Student: Suppose trimethylaluminium binds ammonia, and the adduct then loses methane either by itself or with the help of a second ammonia molecule. One route uses one NH₃ and the other uses two. Shouldn't the order in ammonia lie between 1 and 2?

Lecturer: That count starts from free trimethylaluminium, whereas part of the aluminium already carries an ammonia molecule. Allowing for this, we shall find an order between 0 and 2. We need a definite model. Write M for the monomer Al(CH₃)₃, or TMAl, A for the adduct (CH₃)₃Al·NH₃, and B for the amide (CH₃)₂AlNH₂. I begin with three premises.

First, the gas is a uniform ideal mixture at fixed temperature and volume. Each concentration is then proportional to a partial pressure, so we may measure amounts as pressures and rates as pressure per unit time. I write [M] and [A] for the partial pressures of monomer and adduct, and p for that of free, unbound ammonia.

Second, the chemistry consists of four steps, each obeying the law of mass action:

M + NH₃ → A, at the rate k₊p[M]
A → M + NH₃, at the rate k₋[A]
A → B + CH₄, at the rate k₁[A]
A + NH₃ → B + CH₄ + NH₃, at the rate k₂p[A]

In this scheme the assisting ammonia molecule is released again, and there is no dimer, no wall reaction and no further reaction of B.

Third, the four rate constants are positive and independent of the amounts of the reactants. The unit of k₋ and k₁ is s⁻¹, and that of k₊ and k₂ is Pa⁻¹ s⁻¹.

Student: An order is a partial derivative. What do you hold fixed when you change the ammonia?

Lecturer: The temperature and the total of unreacted aluminium, bound or free. Call that total P, and call the bound fraction f:

P = [M] + [A],   f = [A]/P.   (1)

The rate r of methane formation is the sum of the last two steps:

r = kₑ[A] = kₑfP,   with kₑ = k₁ + k₂p.   (2)

The order in ammonia is defined as

n = (p/r)(∂r/∂p) at fixed temperature and P.   (3)

This is the local slope of ln r against ln p. If r is proportional to a power of p, then n is that power; otherwise n depends on p. By (2), what remains to be found is how f depends on p.

Student: I object to taking f from an equilibrium constant. The adduct is being destroyed, so it is not at equilibrium.

Lecturer: Then let us start from the rate equations, with p held constant for now. Abbreviate u = k₊p. Adding the gains and losses of each species gives

d[M]/dt = −u[M] + k₋[A],
d[A]/dt = u[M] − (k₋ + kₑ)[A].   (4)

In their sum the exchange terms cancel, leaving dP/dt = −kₑ[A] = −r. The quotient rule applied to f = [A]/P gives

df/dt = (1/P)d[A]/dt − (f/P)dP/dt = u(1 − f) − (k₋ + kₑ)f + kₑf².

Collecting the terms, I name the right side g(f):

df/dt = g(f) = u − (u + k₋)f − kₑf(1 − f).   (5)

The total P has dropped out, so the fraction can settle at a constant value while the total decays.

Student: But g is a quadratic. It has two roots, and you have not shown that f goes to either.

Lecturer: Put S = u + k₋ + kₑ, so that g(f) = u − Sf + kₑf². This parabola opens upwards, with g(0) = u > 0 and g(1) = −k₋ < 0. One root therefore lies between 0 and 1, and the other lies above 1. The smaller root is the stationary fraction

fₛ = 2u/[S + √(S² − 4ukₑ)].   (6)

Between 0 and fₛ the function g is positive, and between fₛ and 1 it is negative, so f moves towards fₛ from any initial fraction.

To compare this with equilibrium, define the association constant K = k₊/k₋, whose unit is Pa⁻¹, and two pure numbers:

φ = u/(u + k₋) = Kp/(1 + Kp),   ε = kₑ/(u + k₋).   (7)

Here φ is the root of (5) when elimination is switched off, which makes it the equilibrium fraction. The number ε compares elimination with the exchange between M and A. Divide g(fₛ) = 0 by u + k₋ and you get

φ − fₛ = εfₛ(1 − fₛ).   (8)

So your objection is right in its sign: elimination holds the bound fraction below equilibrium. But (8) also says that φ/fₛ − 1 = ε(1 − fₛ), so using φ in place of fₛ overestimates the rate by a relative amount smaller than ε.

Student: Provided the aluminium is still there by the time f has settled.

Lecturer: We can bound that too. Since g(fₛ) = 0, we may subtract it from g(f) and factorise:

d(f − fₛ)/dt = −(f − fₛ)[S − kₑ(f + fₛ)].

Neither fraction exceeds 1, so the bracket is at least S − 2kₑ = (u + k₋)(1 − ε). For ε < 1 the deviation from fₛ decays at least as fast as an exponential with that rate constant. Meanwhile P decays at the relative rate kₑf, which is at most ε(u + k₋). During one time interval 1/(u + k₋), the fraction of P lost is therefore at most ε.

My fourth premise is pre-equilibrium: we take the limit of small ε and look at times long compared with 1/(u + k₋), so that f = φ.

Student: You are about to vary p, and ε depends on p. Could the premise hold at one pressure and be lost at another?

Lecturer: Split kₑ into its two terms and use (7):

ε = (1 − φ)(k₁/k₋) + φ(k₂/k₊).

This is a weighted mean of two constants, so at any pressure it lies between them. The conditions k₁ ≪ k₋ and k₂ ≪ k₊ thus secure a small ε at every p.

Now put f = φ into (2). The rate law is

r = P(k₁ + k₂p)Kp/(1 + Kp).   (9)

The logarithmic slope of a product is the sum of the slopes of its factors. The factor P is fixed and contributes nothing. The factor Kp contributes 1. The factor 1/(1 + Kp) contributes −Kp/(1 + Kp), and the factor k₁ + k₂p contributes k₂p/(k₁ + k₂p). Since 1 − Kp/(1 + Kp) = 1/(1 + Kp), the sum is

n = 1/(1 + Kp) + k₂p/(k₁ + k₂p).   (10)

That is the result. For p > 0 each of the two terms lies strictly between 0 and 1, and hence 0 < n < 2.

Student: Where did my count of molecules go wrong?

Lecturer: Define w = k₂p/kₑ, the share of the methane that comes from the assisted route. Then (10) reads

n = (1 − φ) + w = (1 + w) − φ.

A share 1 − w of the eliminations involves one ammonia molecule and a share w involves two, so the mean number involved is 1 + w. That is your count. From it we subtract φ, the mean number already bound per unreacted aluminium atom. Had we fixed [M] in place of P, the relation [A] = Kp[M] would have given r = kₑKp[M] and the order 1 + w. But at fixed P the adduct is made at the expense of the monomer, and [A] cannot rise above P.

Student: I still have a doubt about the fourth premise. You bounded the error in the rate, and then you differentiated. A small error in a function need not be a small error in its slope.

Lecturer: Then differentiate the stationary condition itself. Let D stand for the operation p d/dp. We have Du = u, Dkₑ = wkₑ and DS = u + wkₑ. Applying D to u − Sfₛ + kₑfₛ² = 0 gives

(S − 2kₑfₛ)Dfₛ = u − (u + wkₑ)fₛ + wkₑfₛ² = (1 − fₛ)(u − wkₑfₛ).

Divide by fₛ, and use u/fₛ = S − kₑfₛ, which is the same quadratic rearranged. Then insert S = (u + k₋)(1 + ε) and kₑ = (u + k₋)ε, and the common factor u + k₋ cancels. The order nₛ of the stationary rate kₑfₛP is w + (Dfₛ)/fₛ, which becomes

nₛ = w + (1 − fₛ)[1 + ε(1 − fₛ − w)]/[1 + ε(1 − 2fₛ)].   (11)

As ε tends to zero, the ratio of the square brackets tends to 1, and fₛ tends to φ by (8). So the slope tends to (10) as well.

Student: All right. Does the order then run from 2 at low pressure down to 0 at high pressure?

Lecturer: No. The first term of (10) falls with p while the second rises. Introduce the pure numbers x = Kp and β = k₂/(k₁K). Then k₂p/k₁ = βx, and w = βx/(1 + βx) = 1 − 1/(1 + βx). Therefore

n − 1 = 1/(1 + x) − 1/(1 + βx) = (β − 1)x/[(1 + x)(1 + βx)].   (12)

The order tends to 1 at both ends. At low pressure the bound fraction is proportional to p and the unimolecular route dominates, so r approaches k₁KpP. At high pressure the bound fraction tends to 1 and the assisted route dominates, so r approaches k₂pP.

In between, n − 1 has the sign of β − 1. Half the aluminium is bound at p = 1/K, and the two routes are equally fast at p = k₁/k₂; β is the first of these pressures divided by the second. If β < 1, binding saturates before the assisted route takes over, and the order dips below 1. If β > 1, the assisted route takes over first, and the order rises above 1. One set of rate constants cannot give both.

Student: Then how close to 0 or 2 can it get?

Lecturer: Write (12) as n − 1 = (β − 1)/Q, and complete a square in Q:

Q = (1 + x)(1 + βx)/x = 1/x + 1 + β + βx = (1 + √β)² + [1/√x − √(βx)]².

Q is smallest when the last square vanishes, at x = 1/√β. Because β − 1 = (√β − 1)(√β + 1), at that point n − 1 = (√β − 1)/(√β + 1). The pressure pₘ of the extremum and the order nₘ there are

pₘ = √[k₁/(Kk₂)],   nₘ = 2√β/(1 + √β).   (13)

This is a minimum for β < 1 and a maximum for β > 1. It tends to 0 as β tends to zero, and to 2 as β grows without limit. The bounds are thus never reached, and no narrower bounds hold for all rate constants.

Student: If I find first order over a wide range of pressure, may I conclude that the elimination is unimolecular?

Lecturer: You may not. For β = 1, equation (12) gives n = 1 at every pressure, although the assisted share w runs from 0 to 1. The factor k₁ + k₂p then cancels the denominator of (9).

A valid conclusion goes the other way. The derivation of (10) needs kₑ > 0, so we may set either elimination constant to zero. With k₂ = 0 we get n = 1/(1 + Kp), which is below 1. With k₁ = 0 we get n = 1 + 1/(1 + Kp), which is above 1. Within this scheme, an order above 1 proves that the assisted route operates, and an order below 1 proves that the unimolecular route operates.

Student: Suppose I collect the methane over a fixed time t instead of measuring a rate. Do I get the same slope?

Lecturer: At constant p, the equation dP/dt = −kₑφP gives an exponential decay. The converted fraction of the aluminium is X = 1 − exp(−θ), with θ = kₑφt. By (9), θ depends on p in the same way as r does, so Dθ = nθ. The chain rule gives

(DX)/X = nθ exp(−θ)/[1 − exp(−θ)] = nθ/[exp(θ) − 1].   (14)

Since exp(θ) − 1 > θ, your slope is smaller than n, and it tends to n as the conversion tends to zero.

Student: Here is my main objection. The adduct ties up part of the ammonia. What I control is the ammonia supplied, and your p is what is left over.

Lecturer: That calls for one more step. Let p₀ be the partial pressure the supplied ammonia would have if none were bound, and define the V/III ratio as ρ = p₀/P. My fifth premise is that we take the initial rate, after association has settled but in the limit of zero conversion to B. The ammonia is then either free or in the adduct, so p = p₀ − fP.

The derivation of (5) did not use the constancy of p. In the limit of small ε its right side is now k₊(p₀ − fP)(1 − f) − k₋f. This is positive at f = 0, falls as f rises, and is negative when either reactant is used up. So f again settles at a single value, which satisfies f = Kp/(1 + Kp) with the free pressure p. The rate law (9) stands, and the ammonia balance is

p₀ = p + PKp/(1 + Kp).   (15)

Multiplying by 1 + Kp gives Kp² + bp − p₀ = 0, where b = 1 + K(P − p₀). The product of the roots is −p₀/K, which is negative, so one root is positive:

p = [√(b²/4 + Kp₀) − b/2]/K.   (16)

Student: And the order with respect to what I supply?

Lecturer: Call it n₀ = (p₀/r)(∂r/∂p₀), again at fixed temperature and P. By the chain rule it is n times the factor G = (p₀/p)(∂p/∂p₀). From (15), using 1/(1 + Kp) = 1 − φ,

p₀/p = 1 + KP(1 − φ),   ∂p₀/∂p = 1 + KP(1 − φ)².

Dividing the first by the second gives

G = [1 + KP(1 − φ)]/[1 + KP(1 − φ)²],   (17)

n₀ = nG = (1 − φ + w)G.   (18)

Since 0 < 1 − φ < 1, the numerator of (17) exceeds the denominator, so G > 1 and n₀ > n. The denominator exceeds 1, so G < p₀/p. Also p > p₀ − P, because the adduct cannot hold more ammonia than there is aluminium. For ρ > 1 it follows that

1 < G < ρ/(ρ − 1).   (19)

Thus the two orders merge as the V/III ratio grows.

Student: But (19) sets no ceiling as ρ comes down to 1. Does the bound of 2 survive?

Lecturer: For n₀ it does not. At ρ = 1 the balance gives p = P(1 − φ), so KP(1 − φ) = x and KP = x(1 + x). Equation (17) becomes G = (1 + x)²/(1 + 2x), and

n₀ = (1 + x)[1 + w(1 + x)]/(1 + 2x) at ρ = 1.   (20)

Because (1 + x)/(1 + 2x) > 1/2, this exceeds w(1 + x)/2. Raising P at ρ = 1 makes x as large as we like and takes w towards 1, so n₀ has no upper bound. An order above 2 in the supplied ammonia is therefore no proof of a step with three ammonia molecules. The range from 0 to 2 belongs to the order in free ammonia.

Student: Then have I also lost the test for the assisted route? G might lift a purely unimolecular order above 1.

Lecturer: Set w = 0 in (18). What remains is

n₀ = [(1 − φ) + KP(1 − φ)²]/[1 + KP(1 − φ)²].

The numerator is smaller than the denominator by φ, so n₀ < 1. Within the scheme, an initial-rate order above 1 still proves that the assisted route operates, whichever of the two pressures you use.

Student: Show me how far apart the two orders can be in an example.

Lecturer: Take a model of TMAl and NH₃ with P = 10 Pa. Its rate constants at the temperature of the gas are assumed round values, so the results are the model's and are not data on the real molecules:

k₊ = 1000 Pa⁻¹ s⁻¹,   k₋ = 100 s⁻¹,
k₁ = 0.1 s⁻¹,   k₂ = 0.1 Pa⁻¹ s⁻¹.

These give K = 10 Pa⁻¹ and β = 0.100. At every pressure ε lies between 1.0 × 10⁻⁴ and 0.0010. As β < 1, the order in free ammonia has a minimum, which (13) puts at nₘ = 0.481 and pₘ = 0.316 Pa.

Now supply ammonia at ρ = 1. Equation (16) leaves a free pressure p = 0.951 Pa. The bound fraction is φ = 0.905, the assisted share is w = 0.488, and the initial rate (9) is 1.77 Pa/s. Equation (10) gives

n = 0.09512 + 0.48751 = 0.58263.

With the free pressure held at the same value, equation (11), which does not use pre-equilibrium, gives nₛ = 0.58266. The factor (17) is G = 5.52, so the order in supplied ammonia is n₀ = 3.22. Switching off the assisted route would leave p, φ and G unchanged and give n₀ = 0.525.

Student: And with more ammonia at the same P?

Lecturer: Equations (16), (10), (17) and (18) give, in that order:

ρ = 2:   p = 10.1 Pa,   n = 0.920,   G = 1.96,   n₀ = 1.80
ρ = 5:   p = 40.0 Pa,   n = 0.978,   G = 1.25,   n₀ = 1.22
ρ = 20:   p = 190 Pa,   n = 0.995,   G = 1.05,   n₀ = 1.05

At all four ratios the order in free ammonia is below 1, as β < 1 requires, while the order in supplied ammonia is above 1. From each of these four ratios to the next, both move towards 1. At ρ = 1 the same four steps give an order of 0.583 in free ammonia, inside the range from 0 to 2, and an order of 3.22 in supplied ammonia, above that range.

The orders in free and in supplied ammonia are compared in the figure as functions of ρ, at P = 10 Pa and with the same rate constants. They differ most near ρ = 1, where n₀ peaks above 2 while n stays below 1, not far from its minimum of 0.481; towards either end of the plot both approach 1. With the assisted route switched off, n₀ has no peak and remains below 1 at every ratio.

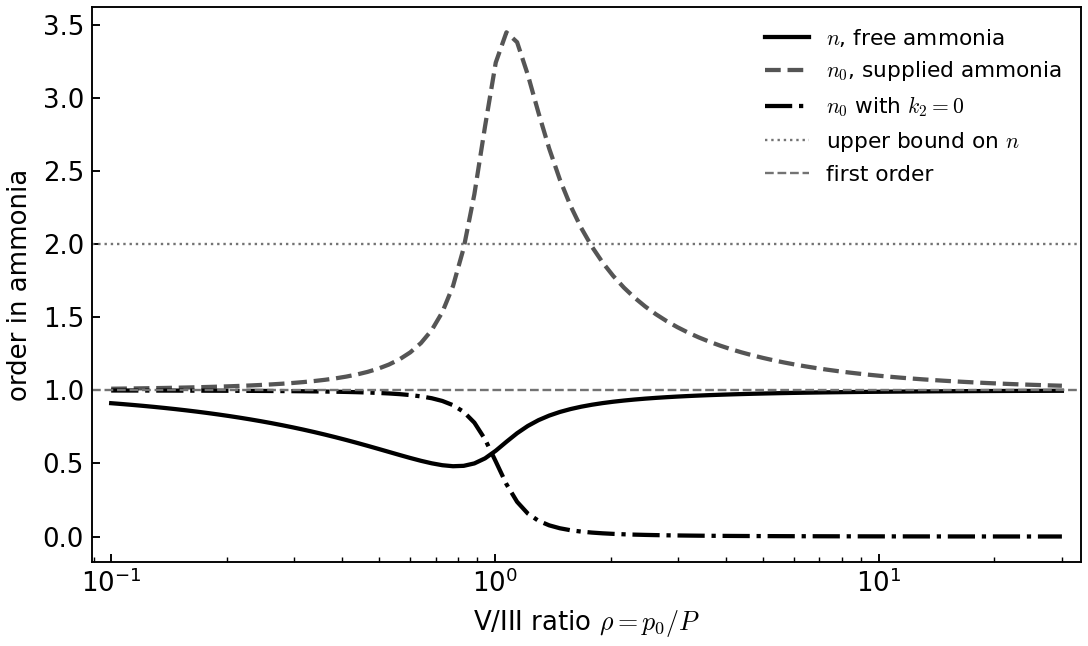

